# Appendix: Side-contact resistance of a nanotube from ballistic to diffusive transport

## 1. Geometry, premises and conventions

A single-wall nanotube lies along $x$. A scandium source covers it for $-L<x<0$, the free channel occupies $0<x<D$, and an identical drain contact covers $D<x<D+L$. Electrons enter the tube from the source and travel on average towards $+x$. The elementary charge is $e>0$, and $I>0$ denotes the magnitude of the electric current. Chemical potentials $\mu$ are energies, and the applied voltage is $V=(\mu_S-\mu_D)/e>0$.

The derivation rests on the following premises.

1. **One subband.** All energies that contribute to the current lie in one conduction subband, both under the metal and in the channel. It has two spin and two valley states, hence four modes in each direction.
2. **Incoherent transport.** Probabilities are added, not amplitudes. A steady state is described by the occupations $f_+(E,x)$ of right-movers and $f_-(E,x)$ of left-movers, each equal for the four modes.
3. **Backscattering.** Under the metal, an electron reverses its direction with probability $dx/l$ in a path element $dx$. This process is elastic and has the same probability in both directions.
4. **Exchange with the metal.** An electron under the metal escapes into it with probability $dx/l_c$ in a path element $dx$, for either direction. The transfer is elastic, and detailed balance fixes the reverse process.
5. **Metal reservoirs.** Each metal has one chemical potential along its contact and a Fermi occupation, $f_S(E)$ or $f_D(E)$. These occupations are set to 1 at the lower edge $E_1$ and to 0 at the upper edge $E_2$ of the energy window considered.
6. **Constant lengths.** The lengths $l$ and $l_c$ do not depend on energy in this window or on position under the contact.
7. **Edges and ends.** The boundary between covered and free tube causes no reflection of its own. The tube ends at the outer edge of each contact, and the end reflects every electron that reaches it.

The length $l$ counts reversals of direction. If scattering events occur with probability $dx/\Lambda$ and each leaves the electron moving either way with equal probability, half of them reverse it. Then $1/l=1/(2\Lambda)$, so $l=2\Lambda$ must be inserted below.

## 2. Current carried by the modes

For one spin and one valley, the number of states per unit length in $dk$ is $dk/2\pi$. Their velocity is $v=\hbar^{-1}dE/dk$. Right-movers in the energy interval $dE$ therefore carry the particle flux

$$
v f_+\frac{dk}{2\pi}=\frac{f_+\,dE}{h}.
$$

The velocity has cancelled. With four modes, and with left-movers counted negatively, the electric current is

$$
I=\frac{4e}{h}\int_{E_1}^{E_2}(f_+-f_-)\,dE .
\tag{1}
$$

The natural resistance unit is

$$
R_Q=\frac{h}{4e^2}.
\tag{2}
$$

## 3. Balance equations under the source

Consider right-movers of energy $E$ in a slice $dx$. Backscattering removes them in proportion to $f_+(1-f_-)$ and supplies them in proportion to $f_-(1-f_+)$. The net loss contains

$$
f_+(1-f_-)-f_-(1-f_+)=f_+-f_- .
$$

The products of occupations cancel. For exchange with the metal, the same subtraction gives

$$
f_+(1-f_S)-f_S(1-f_+)=f_+-f_S .
$$

The reverse process has the same coefficient $1/l_c$ as the escape, because detailed balance requires zero net exchange when $f_+=f_S$. Since the flux per energy is proportional to the occupation, the steady state obeys

$$
\frac{df_+}{dx}=-\frac{f_+-f_-}{l}-\frac{f_+-f_S}{l_c}.
\tag{3}
$$

Left-movers advance towards $-x$. Their balance has the derivative $-df_-/dx$ on the left:

$$
-\frac{df_-}{dx}=-\frac{f_--f_+}{l}-\frac{f_--f_S}{l_c}.
\tag{4}
$$

An injecting contact leaves the tube less occupied than its metal. It is convenient to integrate this deficit over energy:

$$
w_\pm(x)=\int_{E_1}^{E_2}\left[f_S(E)-f_\pm(E,x)\right]dE .
\tag{5}
$$

The lengths are independent of energy, so (3) and (4) can be integrated term by term. Because $f_S$ does not depend on $x$, the result is

$$
\frac{dw_+}{dx}=-\frac{w_+-w_-}{l}-\frac{w_+}{l_c},
\qquad
\frac{dw_-}{dx}=-\frac{w_+-w_-}{l}+\frac{w_-}{l_c}.
\tag{6}
$$

Now introduce

$$
s=w_++w_-,\qquad d=w_--w_+ .
\tag{7}
$$

The difference $d$ equals the integral of $f_+-f_-$. Equations (1) and (2) thus give

$$
I=\frac{4e}{h}\,d=\frac{d}{eR_Q}.
\tag{8}
$$

Adding the two equations in (6) gives the first relation below. Subtracting the first from the second gives the other:

$$
\frac{ds}{dx}=\left(\frac{2}{l}+\frac{1}{l_c}\right)d,
\qquad
\frac{dd}{dx}=\frac{s}{l_c}.
\tag{9}
$$

Backscattering is absent from the second relation because it moves electrons between directions without removing them from the tube. The current changes through exchange with the metal.

## 4. Solution for a finite contact

Differentiate the first relation in (9) and insert the second:

$$
\frac{d^2s}{dx^2}=q^2s,
\qquad
q=\sqrt{\frac{1}{l_c^2}+\frac{2}{l\,l_c}} .
\tag{10}
$$

Define the dimensionless number

$$
a=\sqrt{1+\frac{2l_c}{l}} .
\tag{11}
$$

Then $q=a/l_c$ and $2/l+1/l_c=a^2/l_c$.

At $x=-L$ the tube end turns every left-mover into a right-mover. Hence $f_+=f_-$ there, and $d(-L)=0$. The first relation in (9) turns this into $ds/dx=0$ at $x=-L$. The solution of (10) with this property is

$$
s(x)=A\cosh[q(x+L)],
\tag{12}
$$

where $A$ is set by the current. Its derivative is $Aq\sinh[q(x+L)]$. Division by $a^2/l_c$ gives

$$
d(x)=\frac{l_c}{a^2}\frac{ds}{dx}
=\frac{A}{a}\sinh[q(x+L)] .
\tag{13}
$$

At the inner edge of the contact, $x=0$, the amplitude cancels from the ratio:

$$
\frac{s(0)}{d(0)}=a\coth(qL).
\tag{14}
$$

The two directions have different occupations at this edge. As the local potential, take the average

$$
\bar\mu(x)=\mu_S-\frac{w_+(x)+w_-(x)}{2}
=\mu_S-\frac{s(x)}{2}.
\tag{15}
$$

The contact resistance is defined by the drop from the metal to this average:

$$
R_c=\frac{\mu_S-\bar\mu(0)}{eI}
=\frac{s(0)/2}{d(0)/R_Q}
=\frac{R_Q}{2}\frac{s(0)}{d(0)} .
\tag{16}
$$

Insertion of (14) gives the result:

$$
\boxed{
R_c=\frac{R_Q}{2}\sqrt{1+\frac{2l_c}{l}}\;\coth(qL),
\qquad
q=\sqrt{\frac{1}{l_c^2}+\frac{2}{l\,l_c}},
\qquad
R_Q=\frac{h}{4e^2}
}
\tag{17}
$$

## 5. Contribution to the resistance of the whole device

The average in (15) is a convention. The voltage between the two metals shows that it assigns the correct share to each contact.

In the free channel there is no exchange with a metal. Let $l_f$ be its backscattering length, with the same definition as $l$. Equations (3) and (4) reduce to

$$
\frac{df_+}{dx}=\frac{df_-}{dx}=-\frac{f_+-f_-}{l_f}.
\tag{18}
$$

The difference $f_+-f_-$ is constant. Integrated over energy, it is the constant $d=d(0)$. Both occupations fall at the same rate, so

$$
\bar\mu(0)-\bar\mu(D)=\frac{D}{l_f}\,d .
\tag{19}
$$

At the drain, use the excess occupation

$$
v_\pm=\int_{E_1}^{E_2}(f_\pm-f_D)\,dE .
$$

Reflection of the $x$ axis exchanges right-movers and left-movers and maps the drain onto the source geometry. The balance equations are linear and homogeneous in the deficit, so the excess obeys them too. Equation (14) therefore becomes

$$
\frac{v_++v_-}{v_+-v_-}\bigg|_{x=D}=a\coth(qL),
\qquad v_+-v_-=d .
\tag{20}
$$

It remains to connect the two energy references. A Fermi function minus the unit step at its chemical potential is odd about $\mu$ and integrates to zero. With premise 5 this gives

$$
\int_{E_1}^{E_2}(f_S-f_D)\,dE=\mu_S-\mu_D .
\tag{21}
$$

The average potential at $x=D$ is consequently $\mu_D+(v_++v_-)/2$. Adding the drops at the source, in the channel and at the drain yields

$$
\mu_S-\mu_D=d\left[\frac{a}{2}\coth(qL)+\frac{D}{l_f}+\frac{a}{2}\coth(qL)\right].
\tag{22}
$$

Division by $eI=d/R_Q$ gives

$$
R=\frac{V}{I}=2R_c+R_Q\frac{D}{l_f}.
\tag{23}
$$

Thus $2R_c$ is the intercept of $R$ against channel length at $D=0$, with the contacts and $l_f$ held fixed. For $l\to\infty$, $L\to\infty$ and $D/l_f\to0$, the total is $R_Q$. Each contact then contributes $R_Q/2$.

## 6. Independent derivation from the reflection probability

The same resistance follows from the probability $r(L)$ that an electron arriving from the channel returns to it instead of escaping into the metal. At the source edge, left-movers arrive with deficit $w_-$ and right-movers leave with deficit $w_+=rw_-$. Hence

$$
R_c=\frac{R_Q}{2}\,y,
\qquad
y=\frac{s(0)}{d(0)}=\frac{1+r}{1-r}.
\tag{24}
$$

Lengthen the contact by a slice $dL$ at its channel side. To first order in $dL$, three kinds of path return an electron to the channel:

- It is reversed in the new slice before reaching the old contact, with probability $dL/l$.
- It crosses the slice, returns from the old contact and crosses again, with probability $r[1-2(1/l+1/l_c)dL]$.
- It returns from the old contact, is reversed in the slice, and returns from the old contact once more, with probability $r^2dL/l$.

The sum of these probabilities is $r(L+dL)$, so

$$
\frac{dr}{dL}=\frac{1}{l}-2\left(\frac1l+\frac1{l_c}\right)r+\frac{r^2}{l}
=\frac{(1-r)^2}{l}-\frac{2r}{l_c}.
\tag{25}
$$

From (24), $dy/dr=2/(1-r)^2$ and $4r/(1-r)^2=y^2-1$. Equation (25) becomes

$$
\frac{dy}{dL}=\frac{2}{l}-\frac{y^2-1}{l_c}
=\frac{a^2-y^2}{l_c}.
\tag{26}
$$

A contact of zero length leaves the reflecting tube end alone. Thus $r(0)=1$, and $y\to\infty$ as $L\to0$. The solution with this initial behaviour is $y=a\coth(aL/l_c)=a\coth(qL)$, in agreement with (17).

## 7. Ballistic, diffusive and short contacts

**Ballistic contact.** For $l\to\infty$ at fixed $l_c$ and $L$, $a\to1$ and $q\to1/l_c$. Therefore

$$
R_c\to R_{\mathrm{bal}}=\frac{R_Q}{2}\coth\frac{L}{l_c}.
\tag{27}
$$

The corresponding reflection probability is $r=e^{-2L/l_c}$. This is the probability of surviving the path to the tube end and back without escape. A long ballistic contact retains the resistance $R_Q/2$.

**Diffusive contact.** For $l/l_c\to0$, the term $2l_c/l$ dominates $a^2$. If $L$ is kept in a fixed ratio to $\sqrt{l\,l_c/2}$, the leading form is

$$
R_c\to R_{\mathrm{dif}}=R_Q\sqrt{\frac{l_c}{2l}}\,
\coth\!\left(\frac{L}{\sqrt{l\,l_c/2}}\right).
\tag{28}
$$

This is the resistance of a transmission line with series resistance per length $R_Q/l$ and contact conductance per length $2/(R_Ql_c)$. The square root of their ratio is the prefactor, and the square root of their product is the inverse transfer length.

The general equations have the same circuit form. With $\varphi=s/(2e)$, equations (8) and (9) become

$$
\frac{d\varphi}{dx}=R_Q\left(\frac1l+\frac1{2l_c}\right)I,
\qquad
\frac{dI}{dx}=\frac{2}{R_Ql_c}\,\varphi .
\tag{29}
$$

The term $R_Q/(2l_c)$ in the series resistance survives without backscattering. It produces the ballistic floor $R_Q/2$ of a long contact. The transfer length for all ratios $l/l_c$ is

$$
L_T=\frac1q=\frac{l_c}{\sqrt{1+2l_c/l}} .
\tag{30}
$$

Since the square root exceeds 1 at finite $l$, backscattering makes $L_T$ shorter than $l_c$.

**Short contact.** Put $t=qL$. Because $a=ql_c$, the result can be written

$$
R_c=\frac{R_Ql_c}{2L}\,t\coth t .
\tag{31}
$$

As $t\to0$, $t\coth t\to1$. A short contact therefore has $R_c\to R_Ql_c/(2L)$, in which $l$ no longer appears.

**Ordering of the limits.** The derivative

$$
\frac{d}{dt}(t\coth t)=\frac{\sinh 2t-2t}{2\sinh^2t}
\tag{32}
$$

is positive for $t>0$, since $\sinh 2t>2t$. At fixed $L$ and $l_c$, a smaller $l$ raises $q$ and hence $R_c$. Formulas (27) and (28) have the form (31) with $q^2$ replaced by $1/l_c^2$ and by $2/(l\,l_c)$ respectively. Each keeps one of the two positive terms in $q^2$, so at finite $l$ each gives a resistance below (17).

The dependence on the metal coupling has a definite sign too. At fixed $l$ and $L$, a smaller $l_c$ lowers $a$ and raises $q$. Both factors in (17) then decrease, so stronger exchange with the metal lowers $R_c$.

**Length requirement.** For a long contact, $\coth(qL)\to1$ and $R_c\to R_\infty=aR_Q/2$. Let the permitted relative excess over $R_\infty$ be $\delta>0$. From

$$
\coth(qL)=1+\frac{2}{e^{2qL}-1}=1+\delta
$$

the required contact length follows as

$$
L_\delta=\frac{L_T}{2}\ln\left(1+\frac2\delta\right).
\tag{33}
$$

## 8. Numerical illustration: electron injection from scandium

Consider a model nanotube under a scandium source of length $L=30$ nm, with an identical drain and a free channel of length $D=100$ nm. The escape length $l_c=40$ nm, the backscattering length under the metal $l=200$ nm and the backscattering length in the channel $l_f=300$ nm are assumed parameters. The position of the transport window in one conduction subband is also assumed. The resistances below belong to this model.

The resistance unit (2) is $R_Q=6.453$ kΩ. Equation (11) gives $a=1.183$, and equation (30) gives a transfer length of 33.8 nm. The contact is shorter than this length: $qL=0.887$ and $\coth(qL)=1.41$. Equation (17) then yields

$$
R_c=5.38\ \mathrm{k\Omega}.
$$

The ballistic formula (27) would give 5.08 kΩ and the diffusive formula (28) 4.62 kΩ. Both lie below $R_c$, as (32) requires. The reflection probability from (24) is $r=0.250$, so an electron arriving from the channel escapes into the metal with probability 0.750.

The full contact resistance falls with increasing $l$, passing from the diffusive curve towards the ballistic one and staying above both. The three formulas are plotted against the backscattering length under the metal, with $L=30$ nm and $l_c=40$ nm held fixed. The model device, marked at $l=200$ nm, lies in the crossover, where the ballistic formula is the closer of the two.

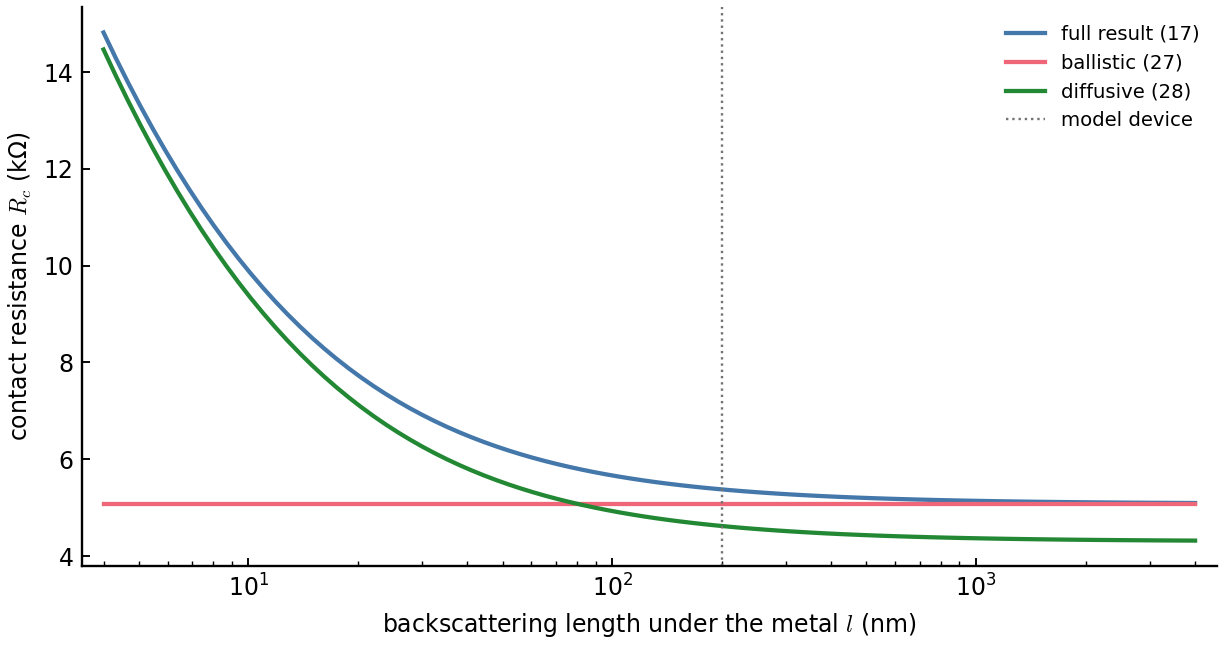

Lengthening the contact without limit would lower its resistance to $R_\infty=3.82$ kΩ. For a permitted excess $\delta=0.1$ over this value, (33) requires a contact length of 51.5 nm.

With the original contact length, the two contacts contribute 10.8 kΩ and channel backscattering contributes 2.15 kΩ. By (23), the source-to-drain resistance of the model device is 12.9 kΩ.